# Interlayer field in MFIS and MFMIS stacks: limits and scaling

## Model

- Ferroelectric: area $A_F$, thickness $t_F$, background permittivity $\varepsilon_F$. Interlayer: $A_I$, $t_I$, $\varepsilon_I$. Ratio $r=A_F/A_I$; MFIS has $r=1$.
- Fields, displacement and polarization $P>0$ point from gate to semiconductor. Fields are uniform and $P$ is held fixed.
- Negative charge of magnitude $Q_t\ge 0$ per interlayer area sits at the ferroelectric/interlayer interface (MFIS) or on the floating metal (MFMIS).
- $V$ is the voltage across both insulators. $C_F=\varepsilon_0\varepsilon_F/t_F$, $C_I=\varepsilon_0\varepsilon_I/t_I$.

Gauss's law:
$$\varepsilon_0\varepsilon_I E_I=r(\varepsilon_0\varepsilon_F E_F+P)-Q_t .$$

## Dimensionless form

Six quantities ($\varepsilon_0\varepsilon_I E_I,P,Q_t,C_F,C_I,V$) with two independent dimensions give four groups, besides $r$:
$$e=\frac{\varepsilon_0\varepsilon_I E_I}{P},\quad q=\frac{Q_t}{P},\quad s=\frac{C_F}{C_I},\quad u=\frac{C_FV}{P}.$$

Eliminating $E_F$ with $V=E_Ft_F+E_It_I$:
$$e=\frac{N}{1+rs},\qquad N=r(1+u)-q .$$

At fixed $E_F$, Gauss's law has the same form with $s\to0$ and $u\to g=\varepsilon_0\varepsilon_F E_F/P$.

## Regimes at fixed voltage ($u>0$)

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $r$ | $-q+r(1+u+qs)$ | $\frac{1+u}{s}-\frac{1}{rs}\left(\frac{1+u}{s}+q\right)$ | $r=1/s$ |
| $s\propto t_I/t_F$ | $N(1-rs)$ | $\frac{N}{rs}\left(1-\frac1{rs}\right)$ | $s=1/r$ |
| $u$ | $\frac{r-q+ru}{1+rs}$ | $\frac{ru}{1+rs}\left(1+\frac{r-q}{ru}\right)$ | $u=\lvert 1-q/r\rvert$ |
| $q$ | $\frac{r(1+u)-q}{1+rs}$ | $-\frac{q}{1+rs}\left(1-\frac{r(1+u)}{q}\right)$ | $q=r(1+u)$ |

Since $\partial e/\partial r=(1+u+qs)/(1+rs)^2>0$, reducing $r$ lowers $E_I$; it reaches zero at $r=q/(1+u)$.

At fixed $E_F>0$, the write voltage is
$$V_w=E_Ft_F+\frac{r(\varepsilon_0\varepsilon_FE_F+P)-Q_t}{C_I},$$
which also falls as $r$ is reduced. The two drops are equal at
$$r_V=\frac{Q_t+C_IE_Ft_F}{\varepsilon_0\varepsilon_FE_F+P}.$$

## Threshold in MFIS

At threshold the interlayer displacement has a fixed value $D_{th}$, so $E_Ft_F=(D_{th}+Q_t-P)/C_F$. Hence
$$V_t=V_{t0}-\frac{P-Q_t}{C_F},$$
with $V_{t0}$ the threshold at $P=Q_t$. For $q\to0$ the shift tends to $-P/C_F$; it vanishes at $q=1$ and reverses beyond.

Let $E_m$ be the largest allowed $E_I$ during writing. If $P$ and $Q_t$ persist until reading, Gauss's law with $r=1$ gives
$$\frac{P-Q_t}{C_F}\le t_F\left(\frac{\varepsilon_I}{\varepsilon_F}E_m-E_F\right).$$
This bound does not contain $P$.

## Numbers: HZO on SiO₂

Given: $P=$ 20 µC/cm², $t_I=$ 0.8 nm. Assumed model parameters: $t_F=$ 10 nm, $\varepsilon_F=$ 30, $\varepsilon_I=$ 3.9, write field $E_F=$ 1 MV/cm, limit $E_m=$ 10 MV/cm.

| Quantity | Value |
|---|---|
| $\varepsilon_0\varepsilon_IE_m$ | 3.45 µC/cm² |
| $E_I$ at $r=1$, $Q_t=0$ | 65.6 MV/cm |
| $V_w$ at $r=1$, $Q_t=0$ | 6.25 V |
| Crossover $r=1/s$ | 1.62 |
| $r_V$ at $Q_t=0$ | 0.191 |
| Largest $r$ for $E_I\le E_m$, $Q_t=0$ | 0.152 |
| $V_w$ at that $r$ | 1.80 V |
| Smallest $Q_t$ for $E_I\le E_m$, $r=1$ | 19.2 µC/cm² |
| Bound on $(P-Q_t)/C_F$ | 0.300 V |

In this model the field limit can be met by a smaller area ratio or by trapped charge. Both give the same $V_w$, because $E_F$ and $E_I$ are the same. In MFIS the trapped charge leaves 0.797 µC/cm² of the polarization to be read.

The interlayer field grows in proportion to $r$ at small area ratio and levels off at large $r$, and the two leading limits meet at $r=1/s=$ 1.62. The plot shows $E_I$ against $r$ at a fixed voltage $V=$ 6.25 V with $Q_t=0$ and the polarization, thicknesses and permittivities given above. At this voltage the field falls to $E_m$ only at $r=$ 0.100, a smaller ratio than the 0.152 found at fixed $E_F$.

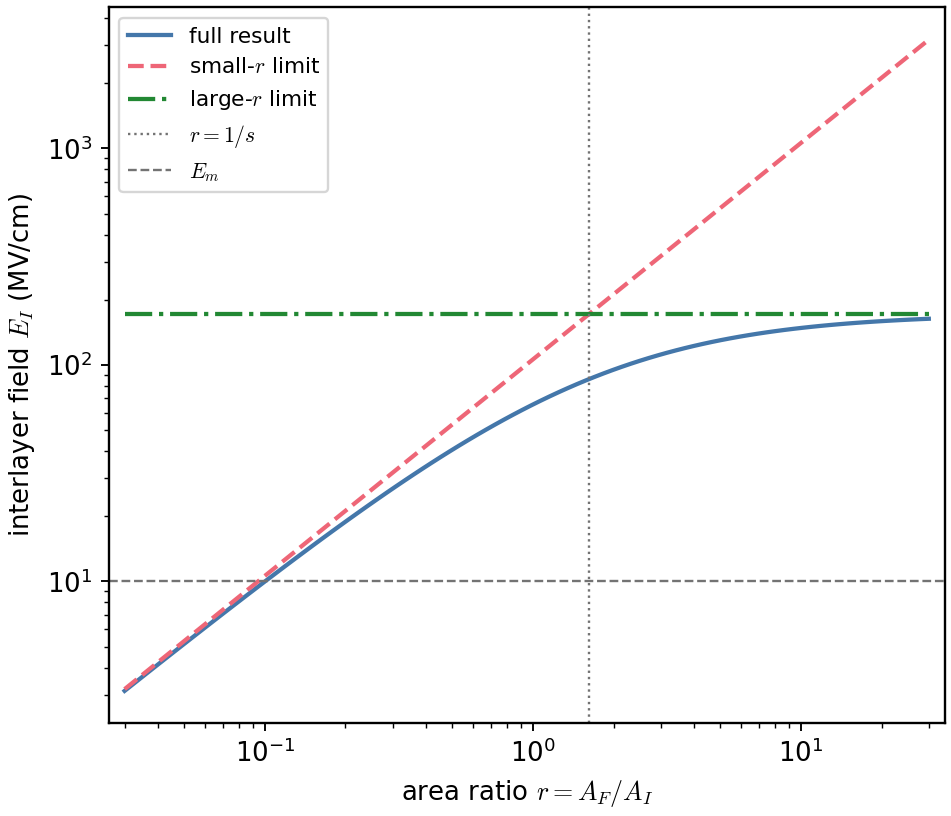

